Dear colleague,

For an electron bound to a thin, positively charged wire, the spacings of the transverse energy levels are proportional to the charge per unit length and do not contain the electron's mass. The mean transverse kinetic energy has one and the same value in all stationary states. I derive both statements for the logarithmic potential in two and three dimensions, obtain semiclassical formulas for the levels, and finish with numbers for a model wire.

\paragraph{Premises.}
Take a spinless, nonrelativistic particle of mass $\mu$ in $d=2$ or $d=3$ dimensions, with no magnetic field, moving in the potential of a fixed source:
\begin{equation}\label{ham}
H=T+V,\qquad T=-\frac{\hbar^2}{2\mu}\nabla^2,\qquad V=C\ln\frac{r}{r_0},\qquad C>0 .
\end{equation}
Here $r$ is the distance from the origin, and $V$ has this form for all $0<r<\infty$. The length $r_0$ fixes the zero of energy, since replacing it by $r_0'$ adds the constant $C\ln(r_0/r_0')$ to $V$. Whenever I compare different masses, I hold $C$ and $r_0$ fixed. Admissible states are normalisable and have finite mean kinetic energy, which selects the solution that is regular at the origin.

Your wire is the case $d=2$. I model it as a straight, infinitely long line of zero radius with a uniform charge $\lambda>0$ per unit length, which the electron neither displaces nor polarises. In SI units, with vacuum permittivity $\epsilon_0$, Gauss's law on a coaxial cylinder gives the outward field $\lambda/(2\pi\epsilon_0 r)$. The potential energy of a charge $-e$, with $e>0$, is $e$ times the integral of this field from $r_0$ to $r$. It has the form \eqref{ham} with
\begin{equation}\label{wire}
C=\frac{e\lambda}{2\pi\epsilon_0}.
\end{equation}
The potential does not depend on the coordinate $z$ along the wire, so a factor $\exp(ik_z z)$ separates off and adds $\hbar^2k_z^2/2\mu$ to the energy. For the wire, $E$ and $T$ will refer to the transverse motion, and spacings are taken at fixed $k_z$.

\paragraph{Removing the parameters.}
Write $\mathbf r=a\mathbf x$, where the length $a$ is still free. The kinetic operator becomes $-(\hbar^2/2\mu a^2)\nabla_x^2$, and I choose $a$ so that its coefficient equals $C$:
\begin{equation}\label{length}
a=\frac{\hbar}{\sqrt{2\mu C}} .
\end{equation}
The logarithm turns the change of scale into an additive constant, $\ln(r/r_0)=\ln x+\ln(a/r_0)$. Therefore
\begin{equation}\label{scaled}
H=C\left[\mathcal H-\frac12\ln\frac{2\mu Cr_0^2}{\hbar^2}\right],\qquad \mathcal H=-\nabla_x^2+\ln x .
\end{equation}
Neither the operator $\mathcal H$ nor the conditions on its states contain $\mu$, $C$ or $r_0$.

To separate the angles, put $\Psi=x^l f(x)Y$. In two dimensions $Y=\exp(im\varphi)$, with integer $m$ and $l=|m|$; in three dimensions $Y$ is a spherical harmonic of degree $l$. In both cases
\begin{equation}
-\nabla_x^2\;\longrightarrow\;-\frac{\mathrm d^2}{\mathrm dx^2}-\frac{d-1}{x}\frac{\mathrm d}{\mathrm dx}+\frac{l(l+d-2)}{x^2}.
\end{equation}
When this acts on $x^lf$, the terms in $x^{l-2}f$ cancel, and $\mathcal H\Psi=\varepsilon\Psi$ reduces to
\begin{equation}\label{radial}
-f''-\frac{2\nu+1}{x}f'+f\ln x=\varepsilon f,\qquad \nu=l+\frac d2-1 .
\end{equation}
The function $f$ is finite at the origin and is normalised with the weight $x^{2\nu+1}$. Dimension and angular momentum enter through the single number $\nu$, which is $|m|$ for the wire and $l+1/2$ in three dimensions.

The spectrum of \eqref{radial} is bounded below. Indeed $\ln x\ge 1-1/x$, because the difference of the two sides has its minimum, zero, at $x=1$. With $1-1/x$ in place of $\ln x$, equation \eqref{radial} has the solution $\exp[-x/(2\nu+1)]$, which has no node and is therefore the ground state of that Coulomb problem. Its eigenvalue and the variational principle give
\begin{equation}
\varepsilon\ge 1-\frac{1}{(2\nu+1)^2}\ge0 .
\end{equation}
Since the singularity is weaker than a Coulomb one and $\ln x$ grows without bound at infinity, the theorem on confining potentials makes the spectrum discrete. For each $\nu$ the regular solution is unique up to a factor, so the radial eigenvalues are simple. By Sturm's oscillation theorem they can be labelled $\varepsilon_{n\nu}$ in increasing order, with $n=1,2,\dots$ and with $n-1$ radial nodes.

Equation \eqref{scaled} now gives the levels:
\begin{equation}\label{levels}
E_{n\nu}=C\left[\varepsilon_{n\nu}-\frac12\ln\frac{2\mu Cr_0^2}{\hbar^2}\right].
\end{equation}
The second term is common to all states and drops out of any difference:
\begin{equation}\label{spacing}
E_{n'\nu'}-E_{n\nu}=C\,(\varepsilon_{n'\nu'}-\varepsilon_{n\nu}).
\end{equation}
Thus the spacings are proportional to $C$ and independent of the mass, and a ratio of two spacings is independent of $C$ as well. Changing the mass from $\mu$ to $\mu'$ moves the whole spectrum rigidly by $-(C/2)\ln(\mu'/\mu)$ and multiplies the size of each state by $\sqrt{\mu/\mu'}$. By \eqref{wire} and \eqref{spacing}, one spacing between identified levels gives you $\lambda$ without any knowledge of $\mu$.

The premise of zero radius is used in this argument. An impenetrable core of radius $b$ would put a boundary at $x=b\sqrt{2\mu C}/\hbar$ and so bring the mass back into the scaled problem.

\paragraph{The kinetic energy.}
Let $\Psi$ be any normalised eigenstate of $H$, and form the dilated states $\Psi_s(\mathbf r)=s^{d/2}\Psi(s\mathbf r)$ with $s>0$. They are admissible and normalised. Substituting $\mathbf r'=s\mathbf r$ in the expectation values multiplies the kinetic energy by $s^2$ and subtracts $C\ln s$ from the potential energy:
\begin{equation}
\langle\Psi_s|H|\Psi_s\rangle=s^2\langle T\rangle+\langle V\rangle-C\ln s .
\end{equation}
The averages on the right are taken in $\Psi$. The expectation value of $H$ is stationary at an eigenstate, so the derivative with respect to $s$ vanishes at $s=1$. This gives $2\langle T\rangle-C=0$, or
\begin{equation}\label{kinetic}
\langle T\rangle=\frac C2
\end{equation}
in every stationary state, whatever its quantum numbers and whatever the mass.

The same result follows from \eqref{levels}. The eigenstates depend smoothly on $\mu$ through $a$, so the Hellmann--Feynman theorem applies. Since $\mu\,\partial H/\partial\mu=-T$, it gives $\langle T\rangle=-\mu\,\partial E_{n\nu}/\partial\mu=C/2$. Read in the other direction, this relation says that levels with equal kinetic energies move by equal amounts when the mass changes, which is why their spacings stay fixed.

It follows that the whole energy difference between two stationary states is potential energy, with $\langle V\rangle=E_{n\nu}-C/2$. Define the geometric mean radius $r_g$ by $\ln(r_g/r_0)=\langle\ln(r/r_0)\rangle$. Then \eqref{length} and \eqref{levels} give the size of each state directly from its eigenvalue:
\begin{equation}\label{size}
r_g=a\exp\left(\varepsilon_{n\nu}-\tfrac12\right).
\end{equation}
Equation \eqref{kinetic} also fixes the root-mean-square speed, $v_{\rm rms}=\sqrt{2\langle T\rangle/\mu}=\sqrt{C/\mu}$. Sizes and speeds therefore carry the mass dependence that the spacings lack.

\paragraph{Semiclassical levels.}
I now estimate $\varepsilon_{n\nu}$ for zero angular momentum, that is, $\nu=1/2$ for s waves in three dimensions and $\nu=0$ for the wire. The substitution $u=x^{\nu+1/2}f$ removes the first derivative from \eqref{radial}:
\begin{equation}\label{reduced}
u''+\left[k^2(x)-\frac{\nu^2-1/4}{x^2}\right]u=0,\qquad k^2(x)=\ln\frac{x_t}{x},\qquad x_t=\exp\varepsilon .
\end{equation}
The Wentzel--Kramers--Brillouin (WKB) approximation used here consists of three premises. Away from the origin the inverse-square term is dropped, and between the origin and the turning point $x_t$ the solution has the WKB form with wave number $k(x)$. Across $x_t$ the potential is treated as linear. Near the origin the inverse-square term is kept and $k$ is treated as constant.

By the second premise, the solution that decays beyond $x_t$ is an Airy function, whose continuation into the allowed region is
\begin{equation}\label{outer}
u\propto k^{-1/2}\cos\left(\int_x^{x_t}k\,\mathrm dx'-\frac\pi4\right).
\end{equation}
By the third, the regular solution near the origin is $\sqrt x\,J_\nu(kx)$, where $J_\nu$ is the Bessel function. At large argument it is proportional to $\cos(kx-\nu\pi/2-\pi/4)$, and the first premise continues it as
\begin{equation}\label{inner}
u\propto k^{-1/2}\cos\left(\int_0^{x}k\,\mathrm dx'-\frac{\nu\pi}2-\frac\pi4\right).
\end{equation}
For $\nu=1/2$ this is the sine of the phase integral, as the condition $u(0)=0$ requires. The forms \eqref{outer} and \eqref{inner} describe the same function if the arguments of the two cosines add up to a multiple of $\pi$. For a state with $n-1$ nodes that multiple is $(n-1)\pi$, so
\begin{equation}\label{quant}
\int_0^{x_t}k\,\mathrm dx=\left(n-\frac12+\frac\nu2\right)\pi .
\end{equation}
The integral converges although $k$ diverges at the origin. With $x=x_t\exp(-y)$ it becomes a gamma function:
\begin{equation}
\int_0^{x_t}\sqrt{\ln\frac{x_t}{x}}\;\mathrm dx=x_t\int_0^\infty y^{1/2}\exp(-y)\,\mathrm dy=x_t\,\Gamma\!\left(\tfrac32\right)=\frac{\sqrt\pi}{2}\,x_t .
\end{equation}
Inserting this in \eqref{quant} and taking the logarithm of $x_t$ yields
\begin{equation}\label{wkb}
\varepsilon^{\rm WKB}_{n\nu}=\ln\left[(2n-1+\nu)\sqrt\pi\right].
\end{equation}
The energy is $C\ln(ax_t/r_0)$. For s waves in three dimensions it is therefore
\begin{equation}\label{wkb3}
E_n^{\rm WKB}=C\ln\left[\left(2n-\frac12\right)\frac{\hbar}{r_0}\sqrt{\frac{\pi}{2\mu C}}\right],
\end{equation}
while for the $m=0$ states of your wire it is
\begin{equation}\label{wkb2}
E_n^{\rm WKB}=C\ln\left[(2n-1)\frac{\hbar}{r_0}\sqrt{\frac{\pi}{2\mu C}}\right].
\end{equation}
The two differ because of the phase acquired at the origin in \eqref{inner}. Both have the form \eqref{levels}, so the approximation preserves the mass independence of the spacings. The gap between levels $n$ and $n+1$ is $C\ln[(4n+3)/(4n-1)]$ in the first case and $C\ln[(2n+1)/(2n-1)]$ in the second, and both behave as $C/n$ for large $n$.

\paragraph{Variational eigenvalues.}
To obtain $\varepsilon_{n\nu}$ without the semiclassical premises, I use the Rayleigh--Ritz method. Put $p=2\nu+1$, let $L_j$ be the associated Laguerre polynomial of degree $j$ and upper index $p$, and take
\begin{equation}
f_j(x)=\frac{2^{(p+1)/2}}{w_j}\exp(-x)\,L_j(2x),\qquad w_j^2=\frac{\Gamma(j+p+1)}{j!},\qquad j=0,1,\dots
\end{equation}
These functions are orthonormal with the weight $x^p$. After an integration by parts, the operator in \eqref{radial} has the matrix $K+\Lambda$, where $K_{ij}=\int_0^\infty x^pf_i'f_j'\,\mathrm dx$ and $\Lambda_{ij}=\int_0^\infty x^pf_if_j\ln x\,\mathrm dx$ are both symmetric.

The identity $L_j'=-\sum_{q<j}L_q$ gives $f_j'=-f_j-2\sum_{q<j}(w_q/w_j)f_q$. Orthonormality and the sum $\sum_{q<i}w_q^2=i\,w_i^2/(p+1)$ then give
\begin{equation}\label{kmat}
K_{ij}=\frac{w_i}{w_j}\left(\frac{4i}{p+1}+2\right)-\delta_{ij},\qquad i\le j .
\end{equation}
For $\Lambda$, write $t=2x$ and $\rho=t^p\exp(-t)$. Laguerre's equation, $(t\rho L_j')'=-j\rho L_j$, implies
\begin{equation}
(j-i)\,\rho L_iL_j=\left[t\rho\,(L_jL_i'-L_iL_j')\right]' .
\end{equation}
Multiply by $\ln t$ and integrate by parts. The boundary terms vanish, and for $i<j$ the identity for $L_j'$ leaves $-w_i^2$ on the right. For the diagonal elements, differentiate $\int_0^\infty\rho L_j^2\,\mathrm dt=w_j^2$ with respect to $p$. The polynomial $\partial L_j/\partial p$ has degree below $j$ and is orthogonal to $L_j$, so what remains is the integral containing $\ln t$. With $\ln x=\ln t-\ln2$, the results are
\begin{equation}\label{lmat}
\Lambda_{ij}=-\frac{w_i}{(j-i)\,w_j}\quad(i<j),\qquad \Lambda_{jj}=\frac{\Gamma'(j+p+1)}{\Gamma(j+p+1)}-\ln2 .
\end{equation}
By the Rayleigh--Ritz theorem, the ordered eigenvalues of a truncated matrix $K+\Lambda$ are upper bounds on the corresponding $\varepsilon_{n\nu}$. I keep 20 basis functions; going to 30 changes none of the eigenvalues in this letter by more than one part in $10^5$. For zero angular momentum they compare with \eqref{wkb} as follows.
\begin{center}
\begin{tabular}{ccccc}
 & \multicolumn{2}{c}{$d=3$, $l=0$} & \multicolumn{2}{c}{$d=2$, $m=0$}\\
$n$ & Ritz & WKB & Ritz & WKB\\ \hline
1 & 1.0443 & 0.9778 & 0.5265 & 0.5724\\
2 & 1.8474 & 1.8251 & 1.6613 & 1.6710\\
3 & 2.2896 & 2.2771 & 2.1772 & 2.1818\\
4 & 2.5957 & 2.5873 & 2.5154 & 2.5183
\end{tabular}
\end{center}
In these four rows the WKB value lies below the variational one in three dimensions and above it in two. In both cases the difference shrinks with each step in $n$.

\paragraph{An electron around a model wire.}
Assume a line charge of 0.1 elementary charges per nanometre, and put the zero of potential energy at $r_0=100$ nm. The numbers that follow belong to this model wire. With $\mu$ equal to the electron mass $m_e$, equations \eqref{wire} and \eqref{length} give $C=288.0$ meV and $a=0.364$ nm. In every stationary state the transverse kinetic energy is $144.0$ meV on average, and the root-mean-square transverse speed is $225$ km/s.

I take two states with $m=0$ and three that circle the wire with $m=20$ or $m=21$. Their eigenvalues come from \eqref{kmat} and \eqref{lmat}, their radii from \eqref{size} and their energies from \eqref{levels}. The last column gives the energies $E'$ of an assumed comparison particle with the electron's charge and 4 times its mass.
\begin{center}
\begin{tabular}{cccccc}
$n$ & $m$ & $\varepsilon$ & $r_g$ (nm) & $E$ (meV) & $E'$ (meV)\\ \hline
1 & 0 & 0.5265 & 0.373 & $-1465.9$ & $-1665.5$\\
2 & 0 & 1.6613 & 1.16 & $-1139.1$ & $-1338.7$\\
1 & 20 & 3.8771 & 10.7 & $-500.9$ & $-700.6$\\
1 & 21 & 3.9242 & 11.2 & $-487.4$ & $-687.0$\\
2 & 20 & 3.9435 & 11.4 & $-481.8$ & $-681.4$
\end{tabular}
\end{center}
The two $m=0$ levels are $326.8$ meV apart, where \eqref{wkb2} gives $C\ln3=316.4$ meV. Starting from $n=1$, $m=20$, one more unit of angular momentum costs $13.6$ meV, which corresponds to a frequency of $3.28$ THz, and one radial node costs $19.1$ meV. For the heavier particle each radius is halved and each level lies lower by $C\ln2=199.6$ meV, so all three spacings are the same as for the electron. If you double the charge on the wire, all three double, for either particle.

The plot below follows the three lowest $m=0$ levels and the lowest $m=20$ level as the mass varies, with $C=288.0$ meV and $r_0=100$ nm held fixed. On the logarithmic mass axis the levels \eqref{levels} are parallel straight lines, each falling by $(C/2)\ln10=331.6$ meV for a tenfold increase in $\mu$. You therefore find the same spacings at every mass, including the two marked for the electron and the comparison particle.

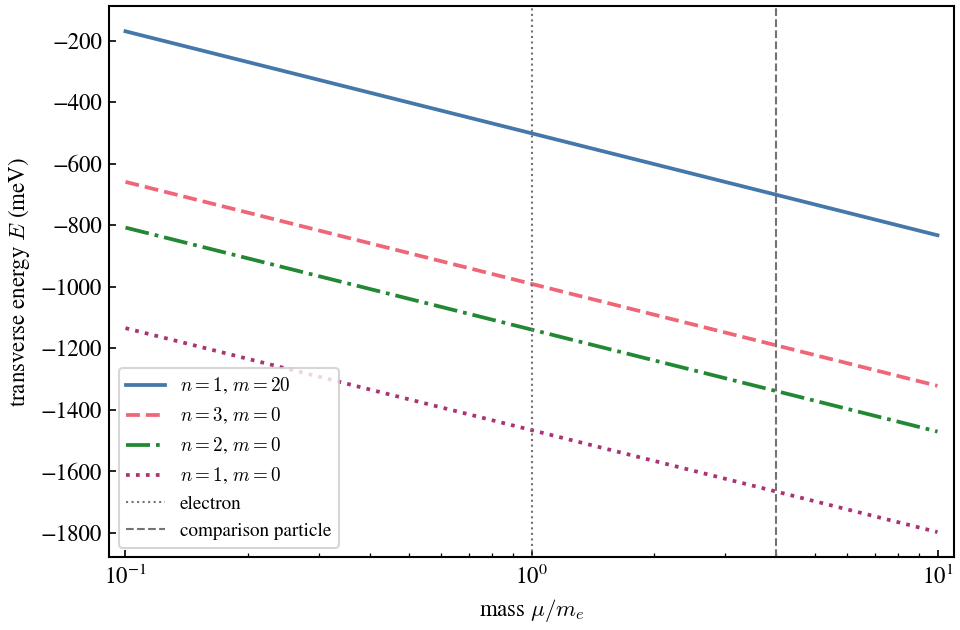

With best regards